Dear colleague,

Your zirconium nitride needs one number from the ion source: how many energetic nitrogen atoms must arrive per evaporated zirconium atom to give N/Zr = 1. A balance of atoms gives it, and five zirconium atoms and four nitrogen atoms are enough to check it for assumed values.

**What is counted**

R is the number of energetic nitrogen atoms arriving per arriving metal atom. Each stays in the film with probability g and removes Y metal atoms on average. Both g and Y are taken as constant, independent of the film's composition. Every arriving metal atom sticks, no nitrogen is lost once incorporated, and none is taken up from the gas. Per arriving metal atom, the film then gains 1 − RY metal atoms and gR nitrogen atoms, so for RY < 1

N/M = gR/(1 − RY).

Setting this equal to a wanted ratio s gives gR = s − sRY, and hence the critical ratio

R_c = s/(g + sY).

Here 1 − R_cY = g/(g + sY) is positive, so the film does grow. Since N/M rises with R, a smaller R leaves the film short of nitrogen and a larger one gives it an excess.

**The small model**

I take the assumed values g = 0.75 and Y = 0.5. They belong to the model and are not measured properties of zirconium nitride. For s = 1 they give R_c = 0.800, that is, 4/5. The smallest whole-number cycle with this ratio is five zirconium atoms followed by four nitrogen atoms.

Each nitrogen atom makes two independent draws. With probability g it stays, and with probability Y it knocks out one zirconium atom. At most four of the five zirconium atoms can go, so the supply never runs out and at least one remains in every history.

If B atoms are removed, B follows the binomial distribution for four trials with probability Y, whose mean is 4Y. The number of nitrogen atoms kept is likewise binomial, with mean 4·g. One cycle therefore leaves on average

zirconium: 5 − 4Y = 3.0
nitrogen: 4·g = 3.0

The two means are equal, as the general statement demands. The same agreement holds for other cycles in which the supply cannot run out. With m zirconium and n ≤ m nitrogen atoms the means are m − nY and ng. Dividing both by m and setting R = n/m returns the general formula, provided nY < m.

**Which average is the composition?**

The formula is a ratio of means, which differs from the mean of the ratio in a tiny film. To see this, let Z be the zirconium count after one cycle and use 1/Z = ∫₀¹ x^(Z−1) dx. Averaging over the four removal draws gives

⟨1/Z⟩ = ∫₀¹ [Y + (1 − Y)x]⁴ dx = (1 − Y⁵)/[5(1 − Y)].

The nitrogen draws are independent of the removals, so the mean of N/Zr after one cycle is 4·g·⟨1/Z⟩ = 1.163, although the ratio of means is 1.

For K independent cycles the same steps give

⟨N/Zr⟩ = 4·g·K ∫₀¹ x^(K−1) [Y + (1 − Y)x]^(4·K) dx.

At K = 10 this is 1.011, already closer to 1. As K grows, the law of large numbers takes the zirconium and nitrogen totals per cycle to their means, with probability one. Their ratio then tends to 1. The general statement is thus the composition of a thick film in this model.

**What this means for your settings**

Suppose the removal of metal were forgotten. You would choose R = s/g = 1.33, and the balance would then return N/Zr = 3, not 1. Removal lowers the nitrogen demand because the arriving nitrogen has fewer metal atoms to match.

With removal counted, N/Zr lies above its value without removal (Y = 0) at every R > 0, as the plot against R shows for g = 0.75 and, in the curve with removal, Y = 0.5. The curve with removal reaches N/Zr = 1 at R_c = 0.800, the line without it only at s/g = 1.33. Between these two settings the curve with removal steepens and climbs to 3.

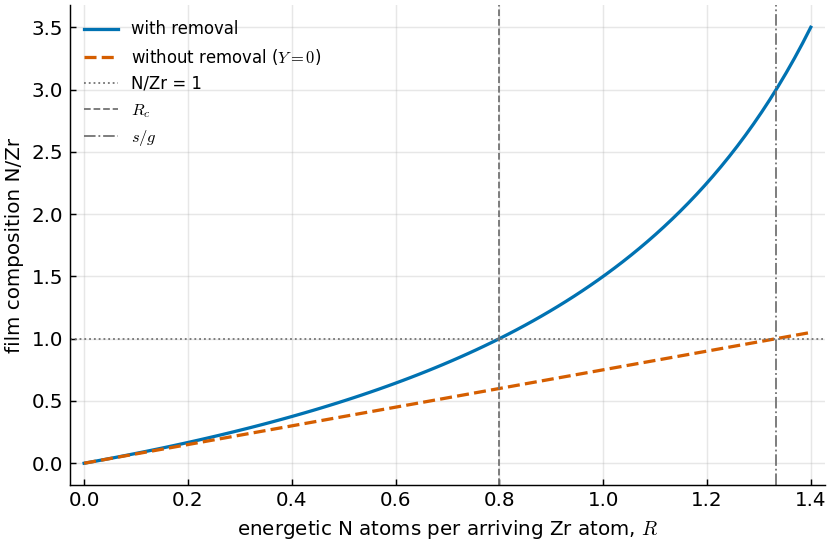

It also makes the composition more sensitive to the flux ratio. Differentiating the balance at R_c gives

d ln(N/M)/d ln R = 1/(1 − R_cY) = 1 + sY/g = 1.67.

To first order, a one percent rise in R therefore raises N/Zr by 1.67 percent.

Finally, the ion current. Let all energetic nitrogen arrive as singly charged N₂⁺, each ion delivering two energetic atoms, with g and Y still counted per atom. The number of ions per zirconium atom is then R_c/2 = 0.400. For an arriving zirconium flux J = 2 × 10¹⁴ atoms per cm² and second, the ion current density, without the secondary-electron current, is

j = eR_cJ/2 = 0.128 A/m².

This is the model's setting for the assumed g and Y. With values of g and Y for your ion energy, the same two formulas give the R_c and the current to set.